# Dielectric loss in a piezoelectric accelerometer: solution key

## Question

A model accelerometer carries its proof mass on a silicon spring with an aluminium nitride film. The readings below were made for this exercise and rounded as data are. Uncertainties are independent standard uncertainties; the temperature, 300 K, and the noise frequencies are taken as error-free.

| Reading | Value | Uncertainty |
|---|---|---|
| Proof mass $m$ | 1.02 mg | 1 % |
| Resonance, electrodes shorted, $f_s$ | 20013 Hz | 2 Hz |
| Resonance, electrodes open, $f_o$ | 20112 Hz | 2 Hz |
| Capacitance below resonance, mass free to move, $C_T$ | 101 pF | 1 % |
| Acceleration noise $S_1$ at $f_1=$ 250 Hz | 3.57 × 10⁻⁸ (m/s²)²/Hz | 2 % |
| Acceleration noise $S_2$ at $f_2=$ 1000 Hz | 1.08 × 10⁻⁸ (m/s²)²/Hz | 2 % |

The noise densities are one-sided and referred to the input. A charge amplifier holds the electrode voltage at zero and adds white charge noise of density $S_w$, independent of the film's noise.

Find the short-circuit stiffness $k$, clamped capacitance $C$, charge per displacement $G$, loss tangent $\tan\delta$ and amplifier noise $\sqrt{S_w}$, with uncertainties. Find also the loss-limited noise at 1000 Hz.

## Solution

### 1. Noise model

Let $F$ be the force on the mass, $x$ its displacement relative to the frame, $V$ the voltage and $q$ the charge supplied to the electrode. Below resonance,

$$F=kx-GV,\qquad q=Gx+CV .$$

Take $k$, $G$, $C$ and $\tan\delta$ as real and independent of frequency, so that the film's dielectric loss is the transducer's one noise source. With time dependence $e^{i\omega t}$, the lossy capacitance is $C(1-i\tan\delta)$. Its admittance $i\omega C(1-i\tan\delta)$ has the real part $\omega C\tan\delta$. Nyquist's theorem, for thermal equilibrium and $\hbar\omega\ll k_BT$, gives the current noise $4k_BT\omega C\tan\delta$. Division by $\omega^2$ gives the charge noise

$$S_q=\frac{4k_BT\,C\tan\delta}{\omega}.$$

At $V=0$ a force produces the charge $q=GF/k$. The equivalent force noise is therefore

$$S_F=S_q\frac{k^2}{G^2}=\frac{4k_BT\,k\tan\delta}{\omega K^2},\qquad K^2=\frac{G^2}{kC}.$$

### 2. Transducer parameters

With open electrodes $q=0$, so $V=-Gx/C$ and the stiffness becomes $k(1+K^2)$. With $F=0$, $x=GV/k$ and the capacitance becomes $C_T=C(1+K^2)$. Hence

$$k=4\pi^2mf_s^2,\quad K^2=\frac{f_o^2-f_s^2}{f_s^2},\quad C=C_T\frac{f_s^2}{f_o^2},\quad G=\sqrt{K^2kC}.$$

Here the loss is left out of the open-circuit stiffness. Its real part contains $K^2/(1+\tan^2\delta)$, so the relative change of $K^2$ is below $\tan^2\delta$.

### 3. Separating the noises

An acceleration acts on the mass as a force $m$ times as large, so $S_F=m^2S_a$. The two readings obey $S_a=a/f+b$, which gives

$$a=\frac{f_1f_2(S_1-S_2)}{f_2-f_1},\qquad b=\frac{f_2S_2-f_1S_1}{f_2-f_1}.$$

Matching $m^2a/f$ to the loss noise and $m^2b$ to $S_wk^2/G^2$ yields

$$\tan\delta=\frac{\pi m^2aK^2}{2k_BTk},\qquad S_w=\frac{m^2bK^2C}{k}.$$

Separating the noises splits $S_a$ into the two parts plotted here against frequency, with $a$ and $b$ fixed by the readings at 250 Hz and 1000 Hz. The loss part falls as $1/f$ while the amplifier part stays flat, and the two are equal at $f=a/b=$ 3.3 kHz. Both readings lie below this frequency, where the dielectric loss is the larger part.

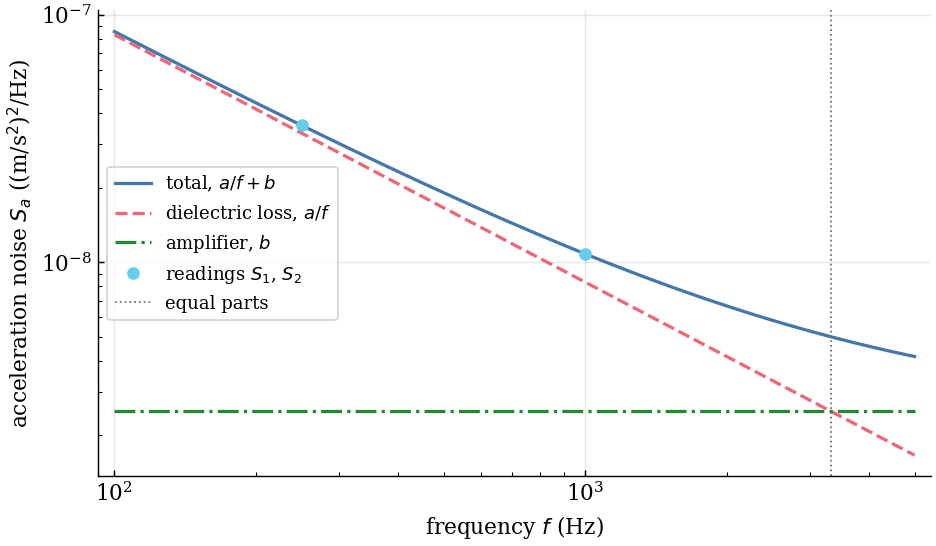

### 4. Error propagation

Write $\varepsilon_y=dy/y$ and $\beta=f_o^2/(f_o^2-f_s^2)$. To first order, logarithmic differentiation gives

- $\varepsilon_k=\varepsilon_m+2\varepsilon_{f_s}$
- $\varepsilon_{K^2}=2\beta(\varepsilon_{f_o}-\varepsilon_{f_s})$
- $\varepsilon_C=\varepsilon_{C_T}+2\varepsilon_{f_s}-2\varepsilon_{f_o}$
- $2\varepsilon_G=\varepsilon_m+\varepsilon_{C_T}+2(\beta-1)\varepsilon_{f_o}-2(\beta-2)\varepsilon_{f_s}$
- $\varepsilon_{\tan\delta}=\varepsilon_m+\dfrac{S_1\varepsilon_{S_1}-S_2\varepsilon_{S_2}}{S_1-S_2}+2\beta\varepsilon_{f_o}-2(\beta+1)\varepsilon_{f_s}$
- $\varepsilon_{S_w}=\varepsilon_m+\varepsilon_{C_T}+\dfrac{f_2S_2\varepsilon_{S_2}-f_1S_1\varepsilon_{S_1}}{f_2S_2-f_1S_1}+2(\beta-1)\varepsilon_{f_o}-2\beta\varepsilon_{f_s}$

Because the readings are independent, the terms belonging to different readings add in quadrature. The relative uncertainty of $\sqrt{S_w}$ is half that of $S_w$. Here $2\beta=$ 204, the factor by which a relative frequency error is magnified in $K^2$.

### 5. Results

| Parameter | Value | Relative uncertainty |
|---|---|---|
| $k$ | 1.61 × 10⁴ N/m | 1.0 % |
| $K^2$ | 0.00992 | 2.9 % |
| $C$ | 100 pF | 1.0 % |
| $G$ | 1.26 × 10⁻⁴ C/m | 1.6 % |
| $\tan\delta$ | 0.00201 | 4.3 % |
| $\sqrt{S_w}$ | 2.50 $e/\sqrt{\mathrm{Hz}}$ | 7.6 % |

Here $e$ is the elementary charge. At 1000 Hz the dielectric-loss limit is

- force: $\sqrt{S_F}=$ 92.9 pN/√Hz;
- acceleration: $\sqrt{S_F}/m=$ 91.1 µm s⁻²/√Hz.

It supplies 76.9 % of the noise power there. Since $S_F/m^2=a/f_2$, the relative uncertainty of this acceleration limit comes from $S_1$ and $S_2$ alone and is 1.5 %.

### 6. Check of the low-frequency premise

Inertia replaces $k$ by $k-m\omega^2$ in the force-to-charge response. Both charge noises, referred to force, then gain the factor $(1-f^2/f_s^2)^2$. Dividing $S_1$ and $S_2$ by their factors before the separation changes $\tan\delta$ by −0.17 % and $\sqrt{S_w}$ by 1.4 %. Both changes are smaller in magnitude than the uncertainties in the table.